Dear colleague,

In the one-electron closure model defined by the three premises below, the coefficient $C_8$ in the dispersion energy $-C_6/R^6-C_8/R^8$ of two atoms at distance $R$ follows from $C_6$ and two radial moments of each atom. I shall derive this relation for you and then state the further definitions that turn it into the pair energy of the D3(BJ) and D4 dispersion corrections, where BJ denotes rational (Becke--Johnson) damping. I use atomic units: lengths in bohr, energies in hartree, and $C_n$ in hartree\,bohr$^n$.

\medskip\noindent\textbf{Premises.}
\begin{enumerate}
\item Each atom $X=A,B$ has one active electron, bound by a local central potential in an $s$ ground state, and a fixed, rigid core that the other atom sees as a point charge $+1$.
\item The atoms interact through the instantaneous Coulomb force. Overlap and exchange are dropped, the interaction is expanded in powers of $1/R$, and the energy is taken to second order in it.
\item In the energy denominators, all dipole and quadrupole excitation energies of atom $X$ are replaced by one closure energy $\Delta_X$. The two atoms may have different closure energies.
\end{enumerate}

\noindent\textbf{The interaction.}
Put core $A$ at the origin and core $B$ at $\mathbf R=R\hat{\mathbf z}$. Measure the electron positions $\mathbf r_A$ and $\mathbf r_B$ from their own cores, along parallel axes. The four Coulomb terms between the atoms are
\begin{equation}
V=\frac1R-\frac1{|\mathbf R-\mathbf r_A|}-\frac1{|\mathbf R+\mathbf r_B|}+\frac1{|\mathbf R-(\mathbf r_A-\mathbf r_B)|}.
\label{eq:V}
\end{equation}
For a vector $\mathbf d$ of length $d<R$, the generating function of the Legendre polynomials gives
\begin{equation}
\frac1{|\mathbf R-\mathbf d|}=\frac1R+\frac{d_z}{R^2}+\frac{d_z^2-\frac12(d_x^2+d_y^2)}{R^3}+\frac{d_z^3-\frac32 d_z(d_x^2+d_y^2)}{R^4}+\dots
\label{eq:leg}
\end{equation}
Insert $\mathbf d=\mathbf r_A-\mathbf r_B$ for the last term of Eq.~\eqref{eq:V}. The constant and the terms containing the coordinates of a single electron cancel against the first three terms, which leaves
\begin{equation}
V=\sum_{l,l'\ge1}\frac{V_{ll'}}{R^{l+l'+1}},
\end{equation}
where $V_{ll'}$ is a homogeneous polynomial of degree $l$ in $\mathbf r_A$ and $l'$ in $\mathbf r_B$. The Coulomb kernel obeys Laplace's equation in each position separately. Hence $V_{ll'}$ is a sum of products of solid harmonics, of rank $l$ on $A$ and rank $l'$ on $B$.

The harmonics of rank 1 are $x,y,z$. Of rank 2 you need three:
\begin{equation}
q_x=\sqrt3\,xz,\qquad q_y=\sqrt3\,yz,\qquad q_0=z^2-\tfrac12(x^2+y^2).
\end{equation}
These six functions are mutually orthogonal on a sphere. From the angular averages $\overline{\cos^2\theta}=1/3$ and $\overline{\cos^4\theta}=1/5$, each has the mean square $r^{2l}/(2l+1)$, and I normalise all other real harmonics in the same way. Collecting the mixed terms of Eq.~\eqref{eq:leg} gives
\begin{equation}
\begin{aligned}
V_{11}&=x_Ax_B+y_Ay_B-2z_Az_B,\\
V_{21}&=\sqrt3\,q_x^Ax_B+\sqrt3\,q_y^Ay_B-3q_0^Az_B,\\
V_{12}&=-\sqrt3\,x_Aq_x^B-\sqrt3\,y_Aq_y^B+3z_Aq_0^B.
\end{aligned}
\label{eq:Vll}
\end{equation}

\noindent\textbf{Second order.}
A harmonic of rank $l$ acting on an $s$ state produces a state with angular momentum $l$ and with that harmonic's angular dependence. Since $l,l'\ge1$, the first-order energy vanishes, and both atoms are excited in every intermediate state.

Choose the real harmonics as the angular functions of the excited states. Let $u_0$ and $u_{lj}$ be the normalised radial functions, multiplied by $r$, of the ground state and of the $j$th state of angular momentum $l$, and let $\omega_{lj}>0$ be the excitation energy. The squared matrix element of a harmonic between the ground state and the matching excited state is the same for all harmonics of one rank:
\begin{equation}
S_{lj}=\frac1{2l+1}\left(\int_0^\infty u_{lj}\,r^l\,u_0\,dr\right)^2 .
\end{equation}
Completeness of the radial functions, with the continuum included in the sum, yields
\begin{equation}
\sum_jS_{lj}=\frac{\langle r^{2l}\rangle}{2l+1},\qquad \langle r^p\rangle=\int_0^\infty u_0^2\,r^p\,dr .
\label{eq:sum}
\end{equation}

Different products of harmonics lead to orthogonal intermediate states, so no cross terms survive in the second-order energy. In particular, $V_{11}$ does not combine with $V_{21}$ or $V_{12}$ at order $R^{-7}$, nor with $V_{31}$, $V_{22}$ or $V_{13}$ at order $R^{-8}$. Therefore
\begin{equation}
E^{(2)}=-\sum_{l,l'\ge1}\frac{w_{ll'}T_{ll'}}{R^{2(l+l'+1)}},\qquad
T_{ll'}=\sum_{j,k}\frac{S^A_{lj}S^B_{l'k}}{\omega^A_{lj}+\omega^B_{l'k}},
\end{equation}
where $w_{ll'}$ is the sum of the squared coefficients in $V_{ll'}$. From Eq.~\eqref{eq:Vll} you read off $w_{11}=1+1+4=6$ and $w_{21}=w_{12}=3+3+9=15$, so that
\begin{equation}
C_6=6\,T_{11},\qquad C_8=15\,(T_{21}+T_{12}).
\end{equation}

\noindent\textbf{Closure.}
By the third premise, every denominator in these three sums becomes $\Delta_A+\Delta_B$. The sums over $j$ and $k$ then separate, and Eq.~\eqref{eq:sum} evaluates them. The numerical factors are $6/(3\cdot3)=2/3$ and $15/(5\cdot3)=1$:
\begin{equation}
C_6=\frac23\,\frac{\langle r^2\rangle_A\langle r^2\rangle_B}{\Delta_A+\Delta_B},\qquad
C_8=\frac{\langle r^4\rangle_A\langle r^2\rangle_B+\langle r^2\rangle_A\langle r^4\rangle_B}{\Delta_A+\Delta_B}.
\label{eq:closure}
\end{equation}
Because dipole and quadrupole excitations share a closure energy, the denominator cancels in the quotient. With the squared length $\rho_X=\langle r^4\rangle_X/\langle r^2\rangle_X$, the result is
\begin{equation}
C_8^{\rm ar}=\frac32\,C_6\left(\frac{\langle r^4\rangle_A}{\langle r^2\rangle_A}+\frac{\langle r^4\rangle_B}{\langle r^2\rangle_B}\right)=3C_6\,\frac{\rho_A+\rho_B}{2}.
\label{eq:ar}
\end{equation}
The label records that the three premises lead to the \emph{arithmetic} mean of $\rho_A$ and $\rho_B$.

\medskip\noindent\textbf{The form used in D3(BJ) and D4.}
Two replacements, both definitions added to the premises, lead from Eq.~\eqref{eq:ar} to this form. The first substitutes the geometric mean:
\begin{equation}
C_8^{\rm geo}=3C_6\sqrt{\rho_A\rho_B}.
\end{equation}
Subtracting and dividing, you find
\begin{equation}
C_8^{\rm ar}-C_8^{\rm geo}=\frac32\,C_6\left(\sqrt{\rho_A}-\sqrt{\rho_B}\right)^2,\qquad
g\equiv\frac{C_8^{\rm geo}}{C_8^{\rm ar}}=\frac{2\sqrt t}{1+t},
\label{eq:g}
\end{equation}
with $t=\rho_B/\rho_A$. The two rules thus agree for like atoms, and the geometric one gives the smaller $C_8$ whenever $\rho_A\ne\rho_B$.

The second replacement weights each $\rho_X$ with the square root of the nuclear charge $Z_X$ and a positive scale factor $s_{42}$ common to all elements:
\begin{equation}
C_8^{\rm D}=3C_6\sqrt{Q_AQ_B},\qquad Q_X=s_{42}\sqrt{Z_X}\,\rho_X .
\label{eq:D}
\end{equation}
Its relation to the derived coefficient is therefore
\begin{equation}
\frac{C_8^{\rm D}}{C_8^{\rm ar}}=s_{42}\,(Z_AZ_B)^{1/4}\,g .
\label{eq:ratio}
\end{equation}
For like atoms $g=1$, but the factor $s_{42}\sqrt Z$ remains.

\medskip\noindent\textbf{Rational damping.}
The terms $C_6/R^6$ and $C_8/R^8$ are equal at the distance
\begin{equation}
R_0=\sqrt{C_8/C_6}.
\end{equation}
For the three rules, $R_0^2$ is $\frac32(\rho_A+\rho_B)$, $3\sqrt{\rho_A\rho_B}$ and $3\sqrt{Q_AQ_B}$, respectively; none contains $C_6$ or a closure energy.

Both terms diverge as $R\to0$, where the second premise no longer applies. Rational damping continues them to all distances by the definition
\begin{equation}
E(R)=-\frac{s_6C_6}{R^6+f^6}-\frac{s_8C_8}{R^8+f^8},\qquad f=a_1R_0+a_2,
\label{eq:damp}
\end{equation}
with positive numbers $s_6,s_8,a_1$ and a positive length $a_2$. For $R>f$, expanding each denominator in a geometric series gives
\begin{equation}
E(R)=-\frac{s_6C_6}{R^6}-\frac{s_8C_8}{R^8}+O(R^{-12}),
\label{eq:far}
\end{equation}
so the undamped terms are recovered for $s_6=s_8=1$. For $R<f$, the series in $R/f$ gives $E(R)=E(0)+s_6C_6R^6/f^{12}+O(R^8)$, with the finite limit
\begin{equation}
E(0)=-\frac{s_6C_6}{f^6}-\frac{s_8C_8}{f^8}=-C_6\left(\frac{s_6}{f^6}+\frac{s_8R_0^2}{f^8}\right).
\label{eq:zero}
\end{equation}
This value is a property of the definition~\eqref{eq:damp}. The slope
\begin{equation}
\frac{dE}{dR}=\frac{6s_6C_6R^5}{(R^6+f^6)^2}+\frac{8s_8C_8R^7}{(R^8+f^8)^2}
\end{equation}
vanishes at $R=0$ and is positive for $R>0$. The damped energy therefore rises monotonically from $E(0)$ to zero.

The choice of mean enters Eq.~\eqref{eq:zero} twice, through $C_8$ and through $f$. Differentiating at fixed $C_6$, with $df/dR_0=a_1$, gives
\begin{equation}
\frac{d|E(0)|}{dR_0}=-\frac{C_6}{f^9}\left[6a_1s_6f^2+2s_8R_0\,(3a_1R_0-a_2)\right].
\label{eq:slope}
\end{equation}
A sufficient condition for this to be negative is $3a_1R_0\ge a_2$. In that range a smaller $C_8$ makes $E(0)$ deeper, while by Eq.~\eqref{eq:far} it weakens the attraction at large $R$. By continuity, two curves with the same $C_6$ and different $C_8$, both in that range, must cross.

\medskip\noindent\textbf{Illustration: H--Na.}
I describe both atoms by the model potential and radial function
\begin{equation}
U(r)=-\frac1r+\frac{\nu(\nu-1)}{2r^2},\qquad u_0\propto r^\nu e^{-r/\nu},
\end{equation}
where the $r^{-2}$ term represents the repulsion of an electron by its own core. Substitution shows that $-\frac12u_0''+Uu_0=-u_0/(2\nu^2)$, and $u_0$ has no node, so it is the ground state. Euler's integral gives $\langle r^p\rangle=(\nu/2)^p\,\Gamma(2\nu+1+p)/\Gamma(2\nu+1)$, and hence
\begin{equation}
\langle r^2\rangle=\frac{\nu^2}{4}(2\nu+1)(2\nu+2),\qquad
\rho=\frac{\nu^2}{4}(2\nu+3)(2\nu+4).
\end{equation}
I fix each closure energy by requiring it to satisfy the Thomas--Reiche--Kuhn sum rule for one electron in a local potential, $\sum_j\omega_{1j}S_{1j}=1/2$. With Eq.~\eqref{eq:sum} this means $\Delta=3/(2\langle r^2\rangle)$.

Atom $A$ is hydrogen, with $Z_A=1$ and $\nu=1$, so that $\langle r^2\rangle_A=3$, $\rho_A=7.50$ and $\Delta_A=0.500$. Atom $B$ stands for sodium, with $Z_B=11$ and an assumed $\nu=1.7$, which gives $\langle r^2\rangle_B=17.2$, $\rho_B=34.2$ and $\Delta_B=0.0874$. The pair values that follow are thus those of this model. Equation~\eqref{eq:closure} gives $C_6=58.5$, and Eq.~\eqref{eq:g} gives $t=4.56$ and $g=0.768$.

For the remaining parameters I assume $s_{42}=0.5$, $s_6=1$, $s_8=1$, $a_1=0.4$ and $a_2=4.5$ bohr. The table lists $C_8$, $R_0$ and $f$ in atomic units, and the damped energy at $R=0$ and at $R_1=12$ bohr.

\begin{center}
\begin{tabular}{lccccc}
\hline
Rule & $C_8$ & $R_0$ & $f$ & $-E(0)$ (meV) & $-E(R_1)$ (meV)\\
\hline
Arithmetic & 3658 & 7.91 & 7.66 & 16.2 & 0.724\\
Geometric & 2809 & 6.93 & 7.27 & 20.5 & 0.682\\
Weighted, Eq.~\eqref{eq:D} & 2558 & 6.62 & 7.15 & 22.2 & 0.669\\
\hline
\end{tabular}
\end{center}

The geometric mean lowers $C_8$ by 23.2\,\%, and the weighting multiplies it by a further factor $s_{42}(Z_AZ_B)^{1/4}=0.911$, as Eq.~\eqref{eq:ratio} requires. All three radii satisfy $3a_1R_0>a_2$, so by Eq.~\eqref{eq:slope} the limit at $R=0$ deepens as $C_8$ falls. In going from the arithmetic to the geometric mean, you reduce the magnitude of the energy at $R_1$ by 5.8\,\% and increase it at $R=0$ by 26.5\,\%; the two curves cross at $R=8.22$ bohr.

The plot below shows the damped energy of Eq.~\eqref{eq:damp} for the model H--Na pair under the three rules, all with $C_6=58.5$, $s_6=1$, $s_8=1$, $a_1=0.4$ and $a_2=4.5$ bohr. Each curve starts flat at $R=0$ and rises monotonically towards zero. You can see that the rules differ most at short range, where the smallest $C_8$ gives the deepest energy; at large $R$ the order is reversed, but the curves lie close together.

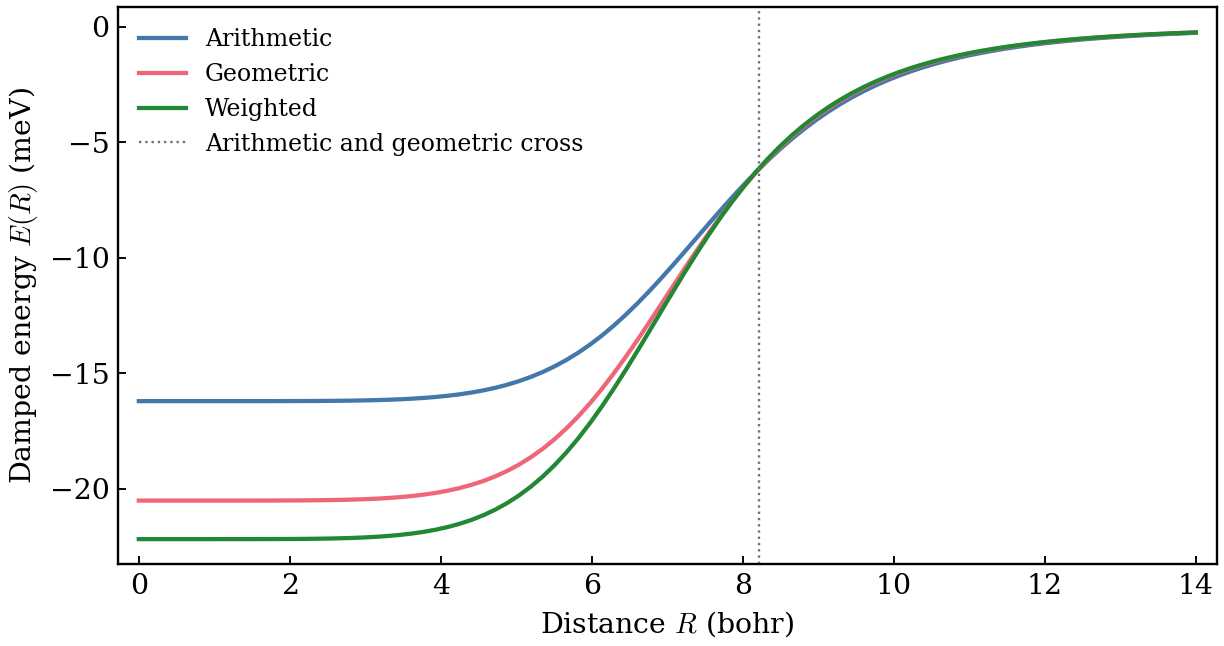

\medskip\noindent With best wishes.